**Claim:** "If a slab level keeps the same energy as layers are added, it is a surface state: it no longer feels the thickness, so it must be held at the faces."

Panel (a) shows a level that passes this test perfectly and is not held at the faces. The slab is a one-electron tight-binding model with flat bands and two orbitals per layer. Its gap and mass are GaAs-like, but $U$, the energy shift of the outermost orbital on each face, is a chosen parameter, not a computed property of a real surface. $\Delta$ is the conduction-band edge measured from midgap.

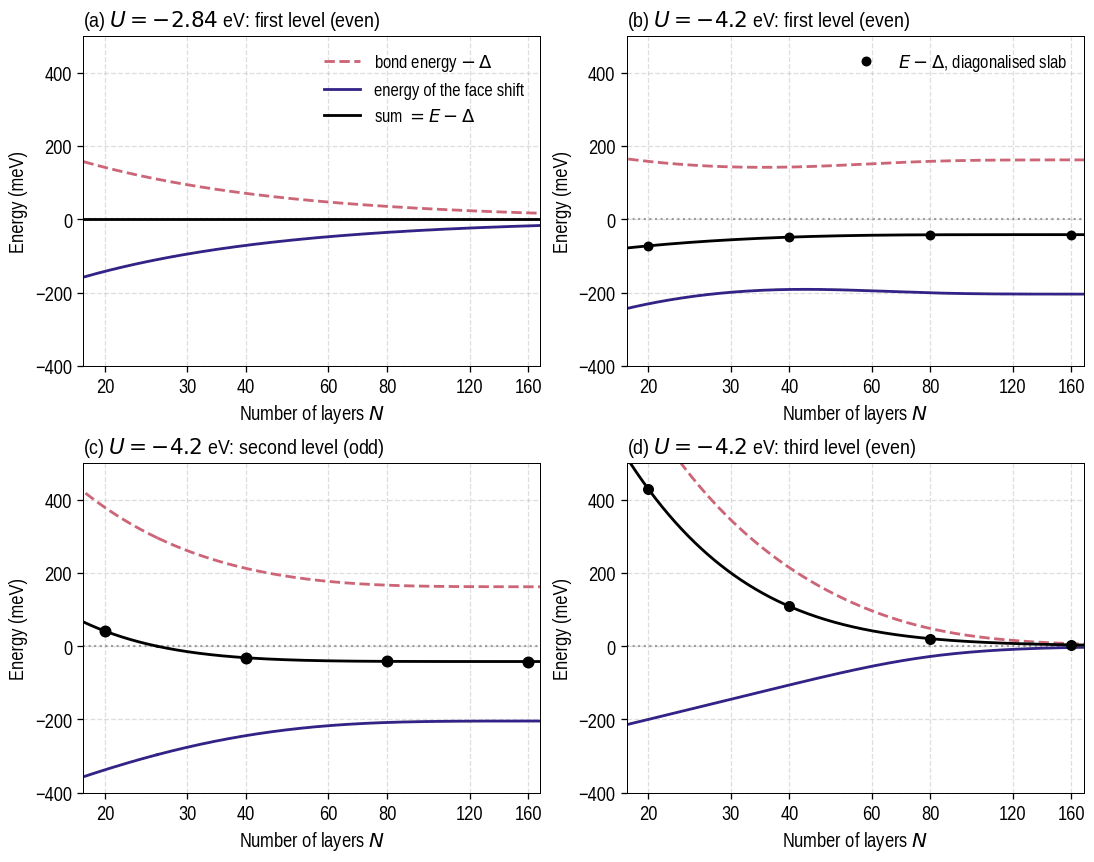

The black line in (a) lies at zero for every $N$, but the blue curve beneath it shrinks. Blue is $U$ times the probability of finding the electron on the two shifted orbitals, so dividing by $U$ gives that probability. At $N=40$, blue reads about $-70$ meV, and $-0.07/-2.84\approx0.025$, or $1/40$. This is the share of a state spread evenly over all layers, and it vanishes as the slab thickens.

The energy stays fixed because two changes cancel. A slab of $N$ layers has only $N-1$ interlayer bonds, each of strength $-t_2$ with $t_2=2.84$ eV. For the even state, the missing bond costs $t_2/N$ (dashed curve), and the face shift returns $U/N$. At $U=-t_2$ the sum is zero at any thickness.

Now follow blue in (b). It levels off near $-200$ meV, so the face probability settles at $0.2/4.2\approx0.05$. That is a surface state, and its black curve levels off below the edge, where flat bands allow no bulk wave.

One blue value is not enough either. At $N=20$, the third level in (d) also reads about $-200$ meV, yet its curve then rises towards zero: it is a bulk level. What identifies the surface state is a face probability that stays finite as $N$ grows.